The trial function $e^{-\zeta(r_1+r_2)}$ for helium, with the nucleus fixed, is a simple product and not an eigenstate. Its momentum correlation $S=\langle\mathbf p_1\cdot\mathbf p_2\rangle$ is computed in three ways that would agree for an exact eigenstate. Here $V$ is the potential energy, $E$ the mean total energy, $\mathbf P=\mathbf p_1+\mathbf p_2$, and $W=2\sum_{i,j}\langle\mathbf r_i\cdot\mathbf r_j/r_i^3\rangle$. The position formula is $S_c=\tfrac12(W+\langle V\rangle)$.

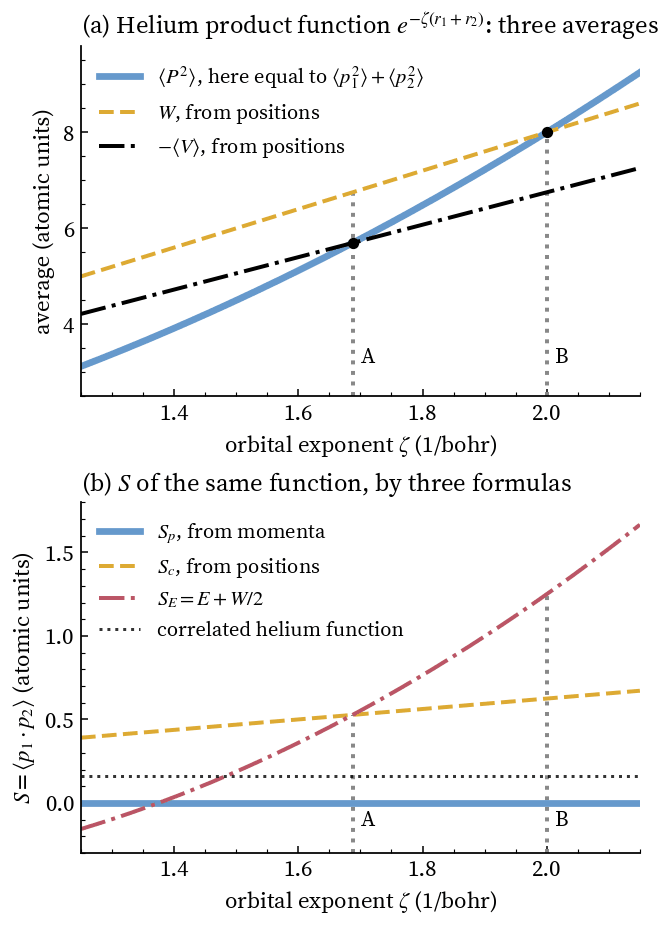

In panel (b), the yellow and red curves meet at A. What does their agreement establish about the trial function at that exponent?

1. Its momentum correlation is the value at the crossing.
2. It satisfies $\langle P^2\rangle=W$.
3. It satisfies the virial theorem, $\langle p_1^2\rangle+\langle p_2^2\rangle=-\langle V\rangle$.
4. It reproduces the momentum correlation of the correlated helium function.

**Answer: 3.** Subtract the two formulas, using $E=\tfrac12\langle p_1^2+p_2^2\rangle+\langle V\rangle$:

$$S_E-S_c=E-\tfrac12\langle V\rangle=\tfrac12\left[\langle p_1^2+p_2^2\rangle+\langle V\rangle\right].$$

$W$ has dropped out. The red–yellow gap in (b) is therefore half the blue–black gap in (a), and both close at A. Line B tests the factor: the gap in (a) is about 1.2, and half of it separates red from yellow below. Agreement between $S_c$ and $S_E$ thus tests the balance of kinetic and potential energy, whatever the error in $W$.

**Why the others fail**

- **1:** The direct momentum average is the blue line in (b). It is zero at every exponent, because each s orbital has zero mean momentum and the product carries no correlation.
- **2:** Follow line A upward in (a): yellow lies well above blue. Those two meet at B, where $S_c$ and $S_E$ disagree.
- **4:** The dotted line in (b) passes far below the crossing. An error in $W$ enters both formulas equally, so they can agree on a wrong value.